Signal required for array-wide sensing yield, with and without column repair

A DRAM sense amplifier with an input offset reads a cell correctly if the bit-line signal exceeds that offset in the right direction. The signal needed by a whole chip is therefore set by the tail of the offset distribution, and the number of columns, the target yield and the number of permitted repairs together set how far into the tail the signal must reach. The derivation below treats R permitted repairs, with R = 0 as the no-repair case.

1. Premises and conventions

(a) The chip has N columns in use, each with one sense amplifier. At the moment of latching, the differential signal at the amplifier input is +Vs for a stored 1 and −Vs for a stored 0, with the same Vs > 0 in every column.

(b) An amplifier with input-referred offset u latches a 1 if its signal plus u is positive, and a 0 if this sum is negative. Noise and all other causes of failure are left out.

(c) The N offsets are independent Gaussian variables with mean zero and standard deviation σ.

(d) A column fails if its amplifier misreads at least one of the two data values. Up to R failing columns, with R < N, can each be replaced, together with their amplifiers, by spare columns that read both values correctly. The chip is good if at most R of its N original columns fail.

(e) The target yield Y, with 0 < Y < 1, and the number R are held fixed when N becomes large.

The standard Gaussian density and its upper tail are

φ(x) = exp(−x²/2)/√(2π),  Q(x) = ∫ₓ^∞ φ(t) dt.

The scaled signal is x = Vs/σ, and ln is the natural logarithm.

2. Failure probability of one column

A stored 1 is read correctly if Vs + u > 0, that is, u > −Vs. A stored 0 is read correctly if −Vs + u < 0, that is, u < Vs. Both values are read correctly if and only if

−Vs < u < Vs.

The excluded offsets form two tails. By the symmetry of the Gaussian each has probability Q(Vs/σ), and the two tails do not overlap. Hence the failure probability of a column is

p = 2Q(x),  x = Vs/σ.   (1)

The factor 2 comes from requiring both data values of the same amplifier: a positive offset endangers the 0, a negative one the 1.

3. Yield of the chip

The offsets are independent, so the number K of failing columns is binomially distributed. The yield is the probability of K ≤ R:

F(p) = Σ_{k=0}^{R} C(N,k) pᵏ (1 − p)^(N−k),   (2)

where C(N,k) = N!/[k!(N − k)!]. For R = 0 one term remains, and with (1)

Y = [1 − 2Q(Vs/σ)]^N  (no repair).   (3)

To see that a target yield fixes one signal, differentiate (2). Write

b_k = C(N−1,k) pᵏ (1 − p)^(N−1−k),  b_(−1) = 0.

The identities k C(N,k) = N C(N−1,k−1) and (N − k) C(N,k) = N C(N−1,k) turn the derivative of the k-th term of (2) into N(b_(k−1) − b_k). The sum over k telescopes:

dF/dp = −N C(N−1,R) p^R (1 − p)^(N−1−R).   (4)

This is negative for 0 < p < 1. Since F(0) = 1 and F(1) = 0, the equation F(p) = Y has one solution, called p_N. Since 2Q(x) falls continuously from 1 to 0 as x runs from 0 to infinity, p_N in turn fixes one scaled signal x_N through 2Q(x_N) = p_N. A larger signal gives a smaller p and hence a larger yield, so σx_N is the smallest signal that reaches the target.

4. Large arrays: the permitted mean number of failures

Put p = λ/N, where λ is the mean number of failing columns. The k-th term of (2) becomes

(λᵏ/k!) × [Π_{j=0}^{k−1} (1 − j/N)] × (1 − λ/N)^(−k) × (1 − λ/N)^N,

where the product for k = 0 is 1. For fixed λ and k, the second and third factors tend to 1 as N → ∞, and the last tends to exp(−λ). The finite sum therefore tends to

G_R(λ) = exp(−λ) Σ_{k=0}^{R} λᵏ/k!.   (5)

In its derivative the terms again cancel in pairs, which leaves

dG_R/dλ = −exp(−λ) λ^R/R!.

This is negative for λ > 0. Since G_R falls from 1 at λ = 0 to 0 as λ → ∞, one value λ_R satisfies

G_R(λ_R) = Y.   (6)

For R = 0 this reads exp(−λ₀) = Y, so

λ₀ = ln(1/Y).   (7)

It remains to show that λ_N = N p_N, which belongs to the finite array, tends to λ_R. Choose any δ with 0 < δ < λ_R. As N grows, F((λ_R − δ)/N) tends to G_R(λ_R − δ) > Y, and F((λ_R + δ)/N) tends to G_R(λ_R + δ) < Y. For all sufficiently large N the solution of F = Y thus lies between these two arguments, which means |λ_N − λ_R| < δ. Since δ can be chosen as small as desired,

λ_N → λ_R,  2Q(x_N) = λ_N/N.   (8)

Repair thus enters through one number: it replaces ln(1/Y) by λ_R.

5. Bounds on the Gaussian tail

For x > 0, each t in the integral for Q(x) satisfies t/x ≥ 1, with equality at the lower end alone. Since tφ(t) = −dφ/dt,

Q(x) < (1/x) ∫ₓ^∞ t φ(t) dt = φ(x)/x.   (9)

For a lower bound consider

h(x) = Q(x) − xφ(x)/(1 + x²).

With dQ/dx = −φ and dφ/dx = −xφ,

dh/dx = −φ(x) [1 + (1 − x²)/(1 + x²)² − x²/(1 + x²)] = −2φ(x)/(1 + x²)².

So h decreases. It tends to 0 as x → ∞, hence h(x) > 0 and

Q(x) > xφ(x)/(1 + x²).   (10)

Because x/(1 + x²) = (1/x)[1 − 1/(1 + x²)], the two bounds together say

2Q(x) = √(2/π) × exp(−x²/2)/x × (1 + ε),  −1/(1 + x²) < ε < 0.   (11)

6. The required signal

Insert (11) in (8) and take −2 times the logarithm of both sides:

2 ln(N/λ_N) = x_N² + ln(πx_N²/2) − 2 ln(1 + ε).   (12)

As N → ∞, λ_N/N → 0, so x_N → ∞ and ε → 0. Define

Λ_R = ln(N/λ_R).

By (8), ln(N/λ_N) = Λ_R + ln(λ_R/λ_N), and the last term tends to 0. Dividing (12) by x_N² and using ln(x_N²)/x_N² → 0 gives 2Λ_R/x_N² → 1. Therefore, to leading order,

Vs ≃ σ √(2 ln(N/λ_R)),   (13)

and without repair, by (7),

Vs ≃ σ √(2 ln(N/ln(1/Y)))  (R = 0).   (14)

The sign ≃ means that the ratio of the two sides tends to 1 as N → ∞ at fixed Y and R.

The next term follows from the same equation. Since x_N²/(2Λ_R) → 1, ln(πx_N²/2) differs from ln(πΛ_R) by a quantity that tends to 0. Equation (12) then gives

x_N² = 2Λ_R − ln(πΛ_R) + o(1),   (15)

where o(1) tends to 0 as N → ∞.

Equation (13) also errs on the side of more signal when it is compared with the large-array condition

2Q(ξ_R) = λ_R/N.   (16)

Let x* = √(2Λ_R) and suppose x* ≥ 1. The bound (9) gives 2Q(x*) < √(2/π) exp(−Λ_R)/x* < exp(−Λ_R) = λ_R/N. Since Q decreases, ξ_R < x*.

7. What repair saves

Because Λ_R = ln N − ln λ_R and λ_R is fixed, the ratio Λ_R/ln N tends to 1 for every fixed R. Repair therefore leaves the leading growth σ√(2 ln N) unchanged. Its effect is found by subtracting (15) for R repairs from (15) for none. Let x₀ and x_R now denote the two scaled signals at the same N and Y:

x₀² − x_R² = 2 ln(λ_R/λ₀) − ln(Λ₀/Λ_R) + o(1) → 2 ln(λ_R/λ₀),

since Λ₀/Λ_R → 1. Division by x₀ + x_R, which grows as 2√(2 ln N), gives the saved signal

σ(x₀ − x_R) ≃ σ ln(λ_R/λ₀)/√(2 ln N).   (17)

At fixed Y and R the saving in volts tends to 0 as the array grows.

8. Illustration: a chip with 100 permitted column repairs

Take a model chip with N = 10⁷ columns, a target yield Y = 0.9 and an assumed offset standard deviation σ = 5 mV. Compare R = 0 with R = 100.

First find the permitted mean numbers of failing columns. Equation (7) gives λ₀ = 0.105. The numerical root of (6) for R = 100 is λ_R = 88.4. By (16) the permitted failure probabilities per column are

no repair: λ₀/N = 1.05 × 10⁻⁸,
with repair: λ_R/N = 8.84 × 10⁻⁶.

Solving 2Q(ξ) = λ/N numerically gives ξ₀ = 5.72 and ξ_R = 4.44. Multiplication by σ gives the required signals, listed here with the estimates from (13) and (15), the latter without its o(1) term:

Quantity | No repair | With repair
Signal from (16), mV | 28.6 | 22.2
Leading order (13), mV | 30.3 | 24.1
Next order (15), mV | 28.6 | 22.2

The finite array confirms the use of (16). With p = λ₀/N, equation (3) returns a yield of 0.90000. With p = λ_R/N, the integral of (4) from 0 to p, added to F(0) = 1, returns 0.90000.

The 100 repairs thus lower the required signal from 28.6 mV to 22.2 mV, a saving of 6.39 mV or 22.3 percent. If the no-repair formula (3) is applied at the lower signal, it gives a yield of 4.25 × 10⁻³⁹, whereas the same chip with its repairs reaches the target of 0.9. These signals belong to the model chip and scale in proportion to the assumed σ.

The leading-order estimate (13) of the signal required by (16) is plotted against the number of columns N, without repair and with R = 100 repairs, at fixed Y = 0.9 and σ = 5 mV. In both cases the estimate lies above the signal from (16) over the whole range shown. The required signal rises slowly with N, while the gap between the curves without and with repair narrows, as (17) predicts for large arrays.

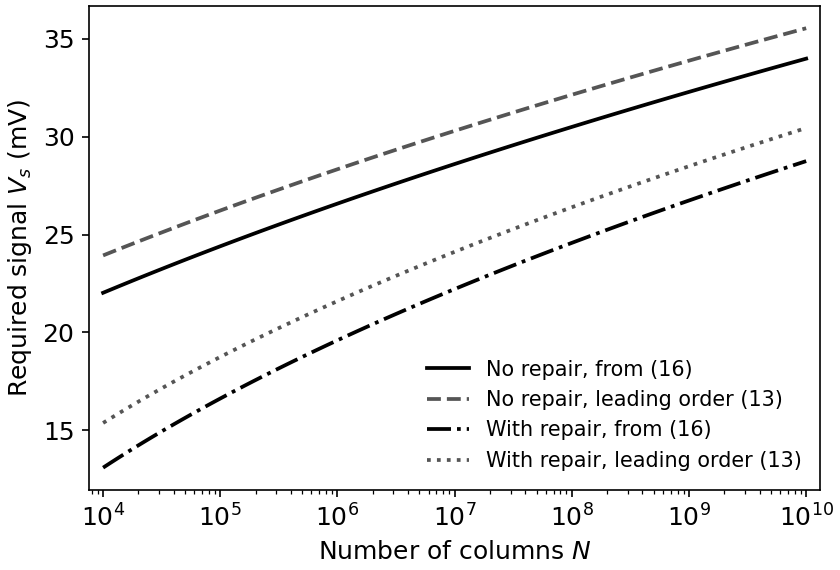

